A uniform gas of identical particles of mass $m$ has $g$ internal states, all at the chemical potential $\mu$. Any two particles repel as hard spheres of diameter $a$, whatever their states, so $a$ is also the s-wave scattering length. With pressure $P$ and $\beta=1/k_BT$, put

$$\lambda=\sqrt{2\pi\hbar^2\beta/m},\qquad z=e^{\beta\mu},\qquad x=a/\lambda,\qquad \Phi=\beta P\lambda^3 .$$

In the thermodynamic limit, and to first order in $x$ at fixed $z$, the binary collision expansion of Lee and Yang gives

$$\Phi=g\,f_{5/2}(z)-g(g-1)\,x\,f_{3/2}(z)^2\qquad\text{(fermions)},\tag{1}$$

$$\Phi=g_{5/2}(z)-2x\,g_{3/2}(z)^2\qquad\text{(spinless bosons, }z<1).\tag{2}$$

Here $g_s(z)=\sum_{j\ge1}z^j/j^s$, distinguished from the degeneracy by its subscript, and $f_s(z)=-g_s(-z)$. For $s>0$ the integral $f_s=\Gamma(s)^{-1}\int_0^\infty t^{s-1}dt/(e^t/z+1)$ continues the series to all $z>0$. The operator $z\partial_z$ lowers the index of either function by one.

### At the choice of variables

The six quantities $P$, $k_BT$, $\mu$, $a$, $m$, $\hbar$ involve three dimensions and form three pure numbers. For given $g$, therefore, $\Phi$ is a function of $z$ and $x$. The core defines a temperature scale:

$$x=\sqrt{T/T_a},\qquad k_BT_a=\frac{2\pi\hbar^2}{ma^2}.$$

The replacement $T\to\sigma^2T$, $\mu\to\sigma^2\mu$, $a\to a/\sigma$ preserves $z$ and $x$ and multiplies $P$ by $\sigma^5$. Differentiating at $\sigma=1$ and using the energy density $\mathcal E=T\partial_TP+\mu\partial_\mu P-P$ gives, for any $x$,

$$2\mathcal E=3P+a\,(\partial_aP)_{T,\mu}.\tag{3}$$

### At the kernel: an infinite potential gives a term linear in $a$

Let $H_2$ and $H_0$ be the interacting and free Hamiltonians of a pair. The two-body cluster function is $U_2=e^{-\beta H_2}-e^{-\beta H_0}$, and the binary kernel is $B=(\partial_\beta+H_0)U_2$. The relative kinetic energy is $-D\nabla^2$ with $D=\hbar^2/m$. The reduced radial s wave propagates as on a line, with $G_\beta(r)=(4\pi D\beta)^{-1/2}e^{-r^2/4D\beta}$, and an image imposes its node at $r=a$:

$$K(r,r')=G_\beta(r-r')-G_\beta(r+r'-2a),\qquad r,r'>a.\tag{4}$$

Subtracting the value at $a=0$ leaves $2aG_\beta'(r+r')$ at first order, where $G'=\partial_rG$. A contact potential $u\,\delta^3(\mathbf r)$, inserted once into the free propagation, changes the same function by

$$-\frac u\pi\int_0^\beta G'_{\beta-\tau}(r)\,G'_\tau(r')\,d\tau=\frac{u}{2\pi D}\,G'_\beta(r+r').$$

The convolution follows from the Laplace transform of $G'_\beta(r)$ in $\beta$, which is $-e^{-r\sqrt{p/D}}/2D$. The two changes agree if

$$u=4\pi\hbar^2a/m,\qquad\text{that is,}\qquad \beta u=2a\lambda^2 .$$

A partial wave $\ell\ge1$ of relative wave number $k$ has a phase shift of order $(ka)^{2\ell+1}$ and does not enter at first order. Hence $B=-u\,\delta^3(\mathbf r)e^{-\beta H_0}$ to this order. Linking $N$ distinguishable particles into a cluster $U_N$ takes at least $N-1$ kernels, so the first-order result is built from free propagators and one $U_2$. Its higher powers of $z$ come from permutations.

### At the factor $g(g-1)$

Let $\eta=1$ for bosons and $\eta=-1$ for fermions. The permutation sum joins propagators into cycles. A cycle of length $j$ carries $\eta^{j-1}z^j$ and a factor $g$ from the internal states, and a chain of $j$ free propagators that returns to its starting point contributes $1/(j^{3/2}\lambda^3)$. Free cycles, each with the symmetry factor $1/j$, give the ideal term.

The contact brings two lines to one point, from which two closed chains of lengths $j$ and $j'$ start. They are either separate cycles, of weight $g^2\eta^{j+j'-2}$, or two parts of one cycle, of weight $g\,\eta^{j+j'-1}$. Integration over $\tau$ supplies $\beta$, and a factor $1/2$ counts each pair once. The double sum factorises:

$$\Delta\Phi=-\frac{\beta u}{2\lambda^3}\,g(g+\eta)\Big(\sum_{j\ge1}\frac{\eta^{j-1}z^j}{j^{3/2}}\Big)^2 .$$

Since $\beta u/2\lambda^3=x$, this gives (1) and (2). Exchange removes the interaction between fermions in the same state and doubles it for spinless bosons.

### At the minus sign: repulsion raises the pressure at fixed density

For fermions the total density $n$ follows from (1):

$$n\lambda^3=z\partial_z\Phi=g f_{3/2}-2g(g-1)\,x f_{3/2}f_{1/2}.$$

Define the ideal fugacity $z_0$ by $n\lambda^3=gf_{3/2}(z_0)$. Holding $n$ fixed requires $\ln(z/z_0)=2(g-1)xf_{3/2}(z_0)$. This shift raises the ideal term of (1) by twice the amount that the interaction term subtracts. With $P_0$ the ideal pressure at the same $n$ and $T$,

$$P=P_0+\Delta P,\qquad \Delta P=\frac{g-1}{2g}\,u\,n^2 .\tag{5}$$

Equation (1) also gives $a(\partial_aP)_{T,\mu}=-\Delta P$, so (3) yields $\mathcal E=\tfrac32P_0+\Delta P$. Because $\Delta P$ contains no $T$, the heat capacity at fixed density is unchanged at first order. One ratio,

$$R=(g-1)\,x\,\frac{f_{3/2}^2}{f_{5/2}},\tag{6}$$

measures both the fractional fall of pressure at fixed $\mu$, when evaluated at $z$, and its fractional rise at fixed $n$, when evaluated at $z_0$.

### At small $z$

Write $\Phi=g\sum_N b_Nz^N$. From $f_{3/2}^2=z^2-z^3/\sqrt2+\dots$ one finds $b_1=1$ and

$$b_2=-2^{-5/2}-(g-1)x,\qquad b_3=3^{-5/2}+\frac{(g-1)x}{\sqrt2},$$

$$R=(g-1)\,xz\left[1-\frac{3z}{2^{5/2}}+O(z^2)\right].\tag{7}$$

The interaction is thus measured by the product $xz$. Eliminating $z$ gives $\beta P/n=1+C_2n+\dots$, with

$$C_2=-\frac{b_2\lambda^3}{g}=\frac{\lambda^3}{g}\left[2^{-5/2}+(g-1)x\right].\tag{8}$$

The Pauli term falls as $T^{-3/2}$ and the interaction term as $T^{-1}$. For $g\ge2$ these two terms are equal at $x_1=2^{-5/2}/(g-1)$, independently of the density.

### At large $z$: the thermal wavelength drops out

For $L=\ln z\gg1$ the Sommerfeld expansion reads

$$f_s=\frac{L^s}{\Gamma(s+1)}\left[1+\frac{\pi^2s(s-1)}{6L^2}+O(L^{-4})\right].$$

The relative corrections are $\pi^2/4L^2$ for $f_{3/2}^2$ and $5\pi^2/8L^2$ for $f_{5/2}$, and the leading ratio is $10\sqrt L/3\sqrt\pi$. With $k_\mu=\sqrt{2m\mu}/\hbar$ one has $x\sqrt L=k_\mu a/2\sqrt\pi$, so

$$R=\frac{5(g-1)}{3\pi}\,k_\mu a\left[1-\frac{3\pi^2}{8L^2}+O(L^{-4})\right].\tag{9}$$

As $T\to0$ at fixed $\mu>0$, the parameter $x$ vanishes while $R$ stays finite. A small $x$ therefore does not ensure a small correction: the degenerate gas requires $(g-1)k_\mu a\ll1$.

### At fixed density: the crossover between the two limits

Define $k_F=(6\pi^2n/g)^{1/3}$, $k_BT_F=\hbar^2k_F^2/2m$ and $\theta=T/T_F$. Then

$$f_{3/2}(z_0)=\frac{4}{3\sqrt\pi\,\theta^{3/2}},\qquad x=\frac{k_Fa\sqrt\theta}{2\sqrt\pi}.\tag{10}$$

For small $\theta$, inversion gives $\ln z_0=\theta^{-1}(1-\pi^2\theta^2/12+\dots)$. For large $\theta$ it gives $z_0=f_{3/2}+f_{3/2}^2/2^{3/2}+\dots$. Substitution in (9) and (7) respectively yields

$$R\simeq R_0\left(1-\frac{5\pi^2}{12}\theta^2\right),\qquad R_0=\frac{5(g-1)}{3\pi}k_Fa\qquad(\theta\ll1),\tag{11}$$

$$R\simeq\frac{2R_0}{5\theta}\left(1-\frac{\theta^{-3/2}}{3\sqrt{2\pi}}\right)\qquad(\theta\gg1).\tag{12}$$

The leading asymptotes meet at $\theta=2/5$, whatever the values of $a$ and $g\ge2$. The ideal pressure is two thirds of the ideal energy density and increases with $T$, while $\Delta P$ is constant. Hence $R=\Delta P/P_0$ decreases monotonically from $R_0$, although $x$ grows as $\sqrt\theta$.

Compared with its leading asymptotes, $1$ and $2/(5\theta)$, the full ratio $R/R_0$ from (6) and (10) lies lower at every temperature and rounds off the corner between them. The figure follows it against $\theta$ at fixed density, where one curve serves for all $a$ and $g\ge2$ at first order. The gap is widest at $\theta=2/5$, where $R/R_0$ = 0.67.

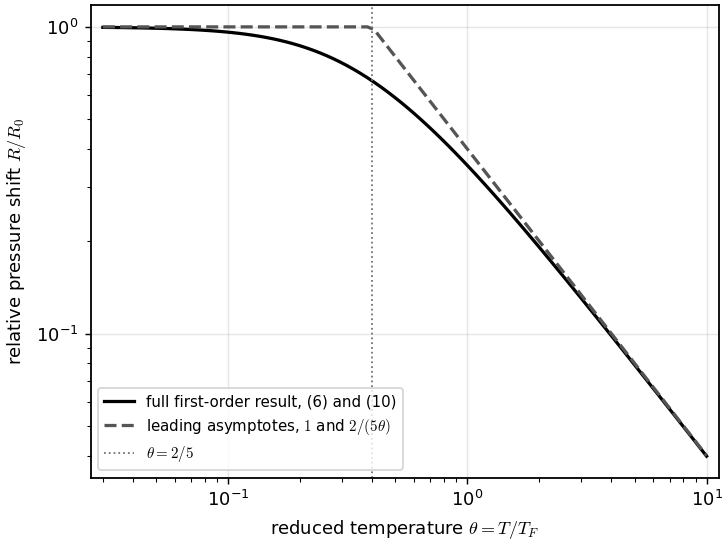

### At "first order in $x$": the next term of $b_2$

At order $z^2$ the dependence on $x$ can be followed further. For a pair without bound states, the Beth–Uhlenbeck formula gives the interaction part of $b_2$:

$$g\,\Delta b_2=\frac{2^{3/2}}{\pi}\sum_\ell w_\ell(2\ell+1)\int_0^\infty e^{-\lambda^2k^2/2\pi}\,\frac{d\delta_\ell}{dk}\,dk .$$

Antisymmetry assigns $w_\ell=g(g-1)/2$ internal pair states to even $\ell$ and $g(g+1)/2$ to odd $\ell$. With $y=ka$ and spherical Bessel functions $j_\ell$, $n_\ell$, hard spheres have $\tan\delta_\ell=j_\ell(y)/n_\ell(y)$. For $\ell=0,1,2$ this makes $-d\delta_\ell/dy$ equal to $1$, $y^2/(1+y^2)$ and $y^4/(9+3y^2+y^4)$, so

$$\Delta b_2=-\frac{\sqrt2}{\pi}\int_0^\infty e^{-y^2/2\pi x^2}\left[(g-1)+\frac{3(g+1)y^2}{1+y^2}+\frac{5(g-1)y^4}{9+3y^2+y^4}+\dots\right]dy.\tag{13}$$

For small $x$ the Gaussian selects small $y$, and

$$\Delta b_2=-(g-1)x-3\pi(g+1)x^3+O(x^5).\tag{14}$$

The linear term confirms the coefficient in (1), and $b_2$ has no term in $x^2$. The ratio of the cubic to the linear term is $3\pi x^2(g+1)/(g-1)$.

For $g=2$ this ratio is $9\pi x^2$, which already equals 0.88 at $x_1$. Locating the crossover from Pauli to interaction dominance in $C_2$ therefore requires the p wave. With the first two terms in the bracket of (13) kept unexpanded, the condition $|\Delta b_2|=2^{-5/2}$ gives $x_c$ = 0.127, compared with $x_1$ = 0.177. At $x_c$ the d wave adds 0.28 % to $|\Delta b_2|$.

### At large $x$: the excluded volume

Let $W(r)$ be the diagonal element of the relative propagator divided by its free value. The direct part of the virial coefficient is $\tfrac12\int(1-W)\,d^3r$. The exchange element connects $\mathbf r$ to $-\mathbf r$. It vanishes inside the core and is bounded outside by its free value $e^{-2\pi r^2/\lambda^2}$, in the same normalisation, so its contribution is exponentially small in $x^2$.

For $x\gg1$ the core surface is flat on the scale $\lambda$, and the image construction (4) gives $W\simeq1-e^{-2\pi(r-a)^2/\lambda^2}$ outside the core, with $W=0$ inside. The Gaussian adds an excluded layer of area $4\pi a^2$ and depth $\lambda/2\sqrt2$:

$$C_2=\frac{2\pi a^3}{3}\left[1+\frac{3}{2\sqrt2\,x}+\dots\right].\tag{15}$$

The leading term contains neither $\hbar$ nor $g$. The two displayed terms are equal at $T=9T_a/8$.

### At the degeneracy $g$

For $g=1$ the interaction term of (1) vanishes, and (14) starts with $-6\pi x^3$. At fixed total density, the coefficient $(g-1)/2g$ in (5) rises from $1/4$ at $g=2$ towards $1/2$, with the exchange correction $-1/2g$. The Fermi wave number meanwhile falls as $g^{-1/3}$, so

$$R_0=\frac{5}{3\pi}\,(6\pi^2na^3)^{1/3}\,g^{2/3}\left(1-\frac1g\right).$$

For large $g$, a small $R_0$ requires $g^2na^3\ll1$.

### At $z\to1$ for bosons

Put $\alpha=-\ln z$. For non-integer $s$ and small $\alpha$, the expansion $g_s=\Gamma(1-s)\alpha^{s-1}+\zeta(s)+O(\alpha)$ shows that the interaction term of (2) stays finite:

$$\Delta\Phi=-2x\,\zeta(3/2)\left[\zeta(3/2)-4\sqrt{\pi\alpha}+\dots\right].$$

Its derivatives diverge. With $g_{1/2}\simeq\sqrt{\pi/\alpha}$ and $g_{-1/2}\simeq\tfrac12\sqrt\pi\,\alpha^{-3/2}$,

$$(z\partial_z)^2\Phi=g_{1/2}-4x\left(g_{1/2}^2+g_{3/2}\,g_{-1/2}\right)\simeq\sqrt{\frac\pi\alpha}\left[1-\frac{2\zeta(3/2)\,x}{\alpha}\right].$$

The left side is proportional to the variance of the particle number and cannot be negative. For small $x$ the truncated expression changes sign at $\alpha/x=2\zeta(3/2)$ = 5.22, so a small first-order correction to the fluctuations requires $\alpha\gg x$. The functions $f_s$ are smooth at $z=1$, and fermions have no such crossover there.

### At the numbers: a two-state mixture of $^{40}$K

Model the equal mixture by hard spheres with $g=2$ and mass 40 amu, an assumed diameter of 170 bohr (9.00 nm) and an assumed total density of 10¹³ cm$^{-3}$. The following values belong to this model.

The two temperature scales are $T_F$ = 2.69 × 10⁻⁷ K and $T_a$ = 9.42 × 10⁻⁴ K, and $k_Fa$ = 0.0600. The pressure shift (5) corresponds to $\Delta P/nk_B$ = 3.43 × 10⁻⁹ K, and $R_0$ = 3.18 %. Equations (10) and (6) give:

| $\theta$ | $T$ (K) | $\ln z_0$ | $x$ | $R$ (%) |
|---|---|---|---|---|
| 0.1 | 2.69 × 10⁻⁸ | 9.92 | 0.00535 | 3.06 |
| 0.4 | 1.08 × 10⁻⁷ | 2.10 | 0.0107 | 2.12 |
| 1 | 2.69 × 10⁻⁷ | -0.02 | 0.0169 | 1.12 |
| 4 | 1.08 × 10⁻⁶ | -2.33 | 0.0338 | 0.313 |

The cold form (11) gives 3.05 % for the first row, and the hot form (12) gives 0.313 % for the last. Where the leading asymptotes meet, $R/R_0$ = 0.67.

On further heating, the cubic term of (14) reaches one tenth of the linear term at 3.33 × 10⁻⁶ K. The interaction part of $C_2$ overtakes the Pauli part at $x_c^2T_a$ = 1.51 × 10⁻⁵ K, whereas the first-order expression (8) would place this at 2.94 × 10⁻⁵ K. At $x_c$ the degeneracy parameter is $n\lambda^3/g$ = 0.0018, so this crossover lies in the small-fugacity regime used to find it. The classical excluded volume exceeds its first quantum correction in (15) above 0.00106 K.